# Turn-on delay of a laser after a current step

Dear colleague,

Your driver raises the laser current abruptly from $I_0$, below threshold, to $I$, above threshold. The delay before lasing is the time needed to fill the active region up to its threshold carrier density. The six problems below turn this statement into a formula for an InGaN laser with radiative recombination $BN^2$.

**Conventions.** $N$ is the electron density in the active region, equal to the hole density, and $V$ is the active volume. The elementary charge $q$ is positive. A fraction $\eta_i$ of the current feeds the active region. $R(N)$ is the recombination rate per volume without stimulated emission. The threshold density is $N_{th}$, and the turn-on delay $t_d$ is the time from the step to the moment when $N=N_{th}$.

**Premises.** The step is instantaneous, and the laser has reached its steady state at $I_0$ beforehand. $V$ and $\eta_i$ are constant. Stimulated emission is left out while $N<N_{th}$, so that

$$\frac{dN}{dt}=\frac{\eta_i I}{qV}-R(N).$$

$R$ is continuous and strictly increasing, with $R(0)=0$. The threshold current is defined by $\eta_i I_{th}=qV R(N_{th})$, and $0\le I_0<I_{th}<I$.

## Problem 1: The delay as an integral

Show that $N$ reaches $N_{th}$ in a finite time, find $t_d$ for a general $R(N)$, and enclose it between two bounds.

**Solution.** Before the step the density $N_0$ satisfies $\eta_i I_0=qV R(N_0)$. Since $R$ is strictly increasing and $I_0<I_{th}$, we have $N_0<N_{th}$.

After the step, for every density between $N_0$ and $N_{th}$,

$$\eta_i(I-I_{th})\le \eta_i I-qV R(N)\le \eta_i(I-I_0).$$

The left side is positive. The density therefore rises at a rate of at least $\eta_i(I-I_{th})/(qV)$ and reaches $N_{th}$ in a finite time. Because $N$ rises monotonically, it can replace time as the integration variable:

$$t_d=qV\int_{N_0}^{N_{th}}\frac{dN}{\eta_i I-qV R(N)}.$$

Replacing the denominator by its largest and its smallest value gives

$$\frac{qV(N_{th}-N_0)}{\eta_i(I-I_0)}<t_d<\frac{qV(N_{th}-N_0)}{\eta_i(I-I_{th})}.$$

Multiply all three members by $I$ and let $I\to\infty$ at fixed $I_0$. Both bounds then tend to the same value, so

$$I\,t_d\to\frac{qV(N_{th}-N_0)}{\eta_i}.$$

In this limit the step supplies just the missing charge, divided by the injection efficiency.

## Problem 2: A constant lifetime

Evaluate the integral for $R=N/\tau$ with constant $\tau$.

**Solution.** The denominator is now linear in $N$, and its derivative with respect to $N$ is $-qV/\tau$. Hence

$$t_d=-\tau\Big[\ln\!\Big(\eta_i I-\frac{qVN}{\tau}\Big)\Big]_{N_0}^{N_{th}}.$$

At the two limits $qVN_0/\tau=\eta_i I_0$ and $qVN_{th}/\tau=\eta_i I_{th}$. The injection efficiency cancels, leaving

$$t_d=\tau\ln\frac{I-I_0}{I-I_{th}}.$$

For this law, a plot of the delay against

$$y=\ln\frac{I-I_0}{I-I_{th}}$$

is a straight line through the origin with slope $\tau$. Problem 5 shows what the same plot means when recombination is quadratic.

## Problem 3: Radiative recombination

Evaluate the integral for $R=BN^2$ with constant $B$, and check the answer against the time course of $N$.

**Solution.** Let $N_\infty$ be the density at which recombination would balance the new current if stimulated emission stayed absent:

$$N_\infty=\sqrt{\frac{\eta_i I}{qVB}}.$$

Since $I>I_{th}$, this density lies above $N_{th}$. The denominator becomes $qVB(N_\infty^2-N^2)$, and with $z=N/N_\infty$

$$t_d=\frac{1}{BN_\infty}\int_{N_0/N_\infty}^{N_{th}/N_\infty}\frac{dz}{1-z^2}.$$

For $0\le z<1$ the integrand is the derivative of $\operatorname{artanh}z$. Therefore

$$t_d=\frac{1}{BN_\infty}\left[\operatorname{artanh}\frac{N_{th}}{N_\infty}-\operatorname{artanh}\frac{N_0}{N_\infty}\right].$$

For the check, take

$$N(t)=N_\infty\tanh\!\left(BN_\infty t+\operatorname{artanh}\frac{N_0}{N_\infty}\right).$$

It starts at $N(0)=N_0$. Since the derivative of $\tanh$ is $1-\tanh^2$, it obeys $dN/dt=BN_\infty^2-BN^2$, which is the rate equation for this $R$. Setting $N(t_d)=N_{th}$ returns the delay just found.

## Problem 4: The result in terms of currents

Your instruments set currents, not densities. Rewrite the delay with $I$, $I_0$, $I_{th}$ and one lifetime.

**Solution.** Use the carrier lifetime at threshold,

$$\tau_{th}=\frac{N_{th}}{R(N_{th})}=\frac{1}{BN_{th}}.$$

In each steady state without stimulated emission, the current is proportional to the square of the density. This gives

$$\frac{N_0}{N_\infty}=\sqrt{\frac{I_0}{I}},\qquad \frac{N_{th}}{N_\infty}=\sqrt{\frac{I_{th}}{I}},\qquad BN_\infty=\frac{1}{\tau_{th}}\sqrt{\frac{I}{I_{th}}}.$$

The delay becomes

$$t_d=\tau_{th}\sqrt{\frac{I_{th}}{I}}\left[\operatorname{artanh}\sqrt{\frac{I_{th}}{I}}-\operatorname{artanh}\sqrt{\frac{I_0}{I}}\right].$$

The subtraction rule $\operatorname{artanh}a-\operatorname{artanh}b=\operatorname{artanh}\frac{a-b}{1-ab}$, valid here because $0\le b<a<1$, merges the two terms:

$$t_d=\tau_{th}\sqrt{\frac{I_{th}}{I}}\;\operatorname{artanh}\frac{\sqrt{I}\,\big(\sqrt{I_{th}}-\sqrt{I_0}\big)}{I-\sqrt{I_0I_{th}}}.$$

The argument vanishes when $I_0\to I_{th}$, and the delay vanishes with it.

The strong-drive limit of Problem 1 shows how the prebias acts. Since $qVN_{th}/\eta_i=\tau_{th}I_{th}$,

$$I\,t_d\to\tau_{th}I_{th}\left(1-\sqrt{\frac{I_0}{I_{th}}}\right).$$

A prebias of one quarter of the threshold current halves this limit. With a constant lifetime $N_0/N_{th}=I_0/I_{th}$, and the same prebias removes one quarter of it.

## Problem 5: What a logarithmic plot measures

Suppose you analyse a laser that obeys $R=BN^2$ with the formula of Problem 2.

(a) If you insert $\tau=\tau_{th}$, is the predicted delay too long or too short?

(b) If you plot the true delay against $y$, what slope do you find as $I$ approaches $I_{th}$ from above?

(c) What does the ratio $t_d/y$ approach at strong drive?

**Solution.** Write $u=I/I_{th}$, $s=\sqrt{I_0/I_{th}}$ and $x=N/N_{th}$.

(a) The integral of Problem 1 takes the following forms for the quadratic and the linear law, with the same $I_{th}$ and $\tau_{th}$:

$$t_d^{\,quad}=\tau_{th}\int_{s}^{1}\frac{dx}{u-x^2},\qquad t_d^{\,lin}=\tau_{th}\int_{s^2}^{1}\frac{dx}{u-x}.$$

For $0<x<1$ we have $x^2<x$, so the quadratic integrand is the smaller one. Since $s\ge s^2$, its interval is no longer than the other. Thus $t_d^{\,quad}<t_d^{\,lin}$, and the logarithmic formula predicts too long a delay. The carriers recombine more slowly while the density is still below threshold, and the prebias has already filled a larger part of the active region.

(b) Let $A=\operatorname{artanh}(1/\sqrt u)-\operatorname{artanh}(s/\sqrt u)$, so that $t_d=\tau_{th}A/\sqrt u$. Differentiation gives

$$\frac{1}{\tau_{th}}\frac{dt_d}{du}=-\frac{A}{2u^{3/2}}-\frac{1}{2u(u-1)}+\frac{s}{2u(u-s^2)}.$$

The abscissa is $y=\ln[(u-s^2)/(u-1)]$, with derivative

$$\frac{dy}{du}=\frac{1}{u-s^2}-\frac{1}{u-1}.$$

Multiply both derivatives by $u-1$ and let $u\to1$ from above. $A$ diverges as $-\tfrac12\ln(u-1)$, so $(u-1)A\to0$. The first product tends to $-\tfrac12$ and the second to $-1$. The slope is therefore

$$\frac{dt_d}{dy}\to\frac{\tau_{th}}{2}=\frac{1}{2BN_{th}}.$$

This is the differential lifetime $1/(dR/dN)$ at threshold. Near threshold the plot thus reports half the lifetime $\tau_{th}$.

(c) As $I\to\infty$, $I\,t_d\to\tau_{th}I_{th}(1-s)$ by Problem 4, while $I\,y\to I_{th}-I_0=I_{th}(1-s^2)$. Hence

$$\frac{t_d}{y}\to\frac{\tau_{th}}{1+s}.$$

Without prebias, $s=0$ and this limit is $\tau_{th}$ itself. To read $\tau_{th}$ from a logarithmic plot, take the strong-drive limit of $t_d/y$ and multiply it by $1+s$.

## Problem 6: The InGaN laser

Consider a model InGaN laser with 2 quantum wells, filled equally. All its parameters are assumed:

- well thickness 3 nm, stripe width 2 µm and cavity length 600 µm;
- radiative coefficient $B$ = 2 × 10⁻¹¹ cm$^3$/s;
- threshold density $N_{th}$ = 2 × 10¹⁹ cm$^{-3}$;
- injection efficiency $\eta_i$ = 0.8.

The current steps from 2 mA to 30 mA.

(a) Find the threshold current and the delay.

(b) Compare the delays for several prebias currents with those of the logarithmic formula.

(c) Which prebias brings the delay down to 0.3 ns at the same final current?

**Solution.** (a) The active volume is the total volume of the wells, $V$ = 7.20 µm$^3$. The threshold current follows from its definition:

$$I_{th}=\frac{qVBN_{th}^2}{\eta_i}.$$

Its value is 11.5 mA, so the step does start below threshold and end above it. The lifetime at threshold is $\tau_{th}=1/(BN_{th})$ = 2.50 ns.

The densities that enter Problem 3 are $N_0$ = 8.33 × 10¹⁸ cm$^{-3}$ and $N_\infty$ = 3.23 × 10¹⁹ cm$^{-3}$. The artanh formula gives

$t_d$ = **0.715 ns**.

The bounds of Problem 1 are 0.601 ns and 0.912 ns, and the delay lies between them.

(b) The logarithmic column uses $\tau=\tau_{th}$ and the same threshold current.

| Prebias (mA) | Delay for $BN^2$ (ns) | Logarithmic formula (ns) |
|---|---|---|
| 0 | 1.12 | 1.21 |
| 2 | 0.715 | 1.04 |
| 8 | 0.238 | 0.438 |

In each row the quadratic law gives the shorter delay, as Problem 5 requires. The prebias of 2 mA is 17.3 % of the threshold current, yet it removes 36.4 % of the delay found without prebias. The square root in $N_0/N_{th}=\sqrt{I_0/I_{th}}$ makes this small current fill 41.6 % of the threshold density.

If you took this single delay and divided it by $y$, you would report a lifetime of 1.72 ns. That is less than $\tau_{th}$ and more than the differential lifetime of 1.25 ns.

(c) Solve the two-term formula of Problem 4 for the prebias. Isolating the term that contains $I_0$ gives

$$\operatorname{artanh}\sqrt{\frac{I_0}{I}}=\operatorname{artanh}\sqrt{\frac{I_{th}}{I}}-\frac{t_d}{\tau_{th}}\sqrt{\frac{I}{I_{th}}}.$$

The left side cannot be negative, so the wanted delay must not exceed the delay without prebias. The first row of the table shows that 0.3 ns satisfies this condition. Taking the hyperbolic tangent and squaring,

$$I_0=I\tanh^2\!\left(\operatorname{artanh}\sqrt{\frac{I_{th}}{I}}-\frac{t_d}{\tau_{th}}\sqrt{\frac{I}{I_{th}}}\right).$$

For this model laser the required prebias is **7.10 mA**, which is 61.6 % of its threshold current.

How does the delay shrink as you raise the prebias towards threshold? The two delay curves show the result for $BN^2$ and the logarithmic formula with $\tau=\tau_{th}$, both for the model laser at a fixed final current of 30 mA. The $BN^2$ curve drops most steeply at small prebias, stays below the logarithmic one until both vanish at threshold, and meets the wanted delay of 0.3 ns at the prebias just found.

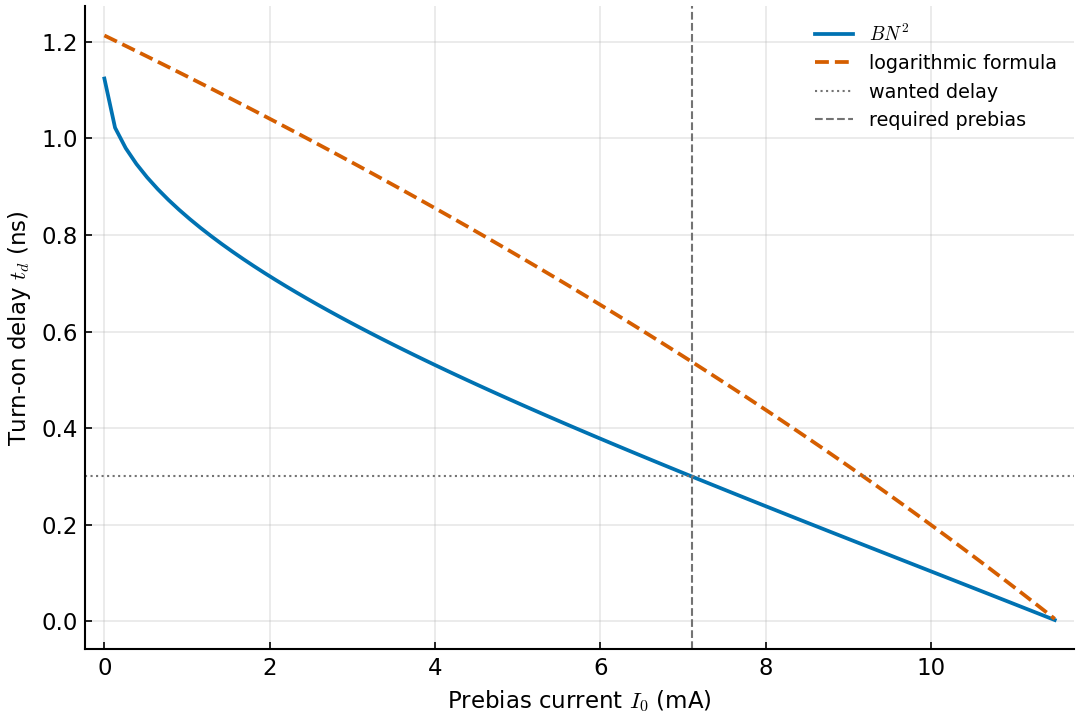

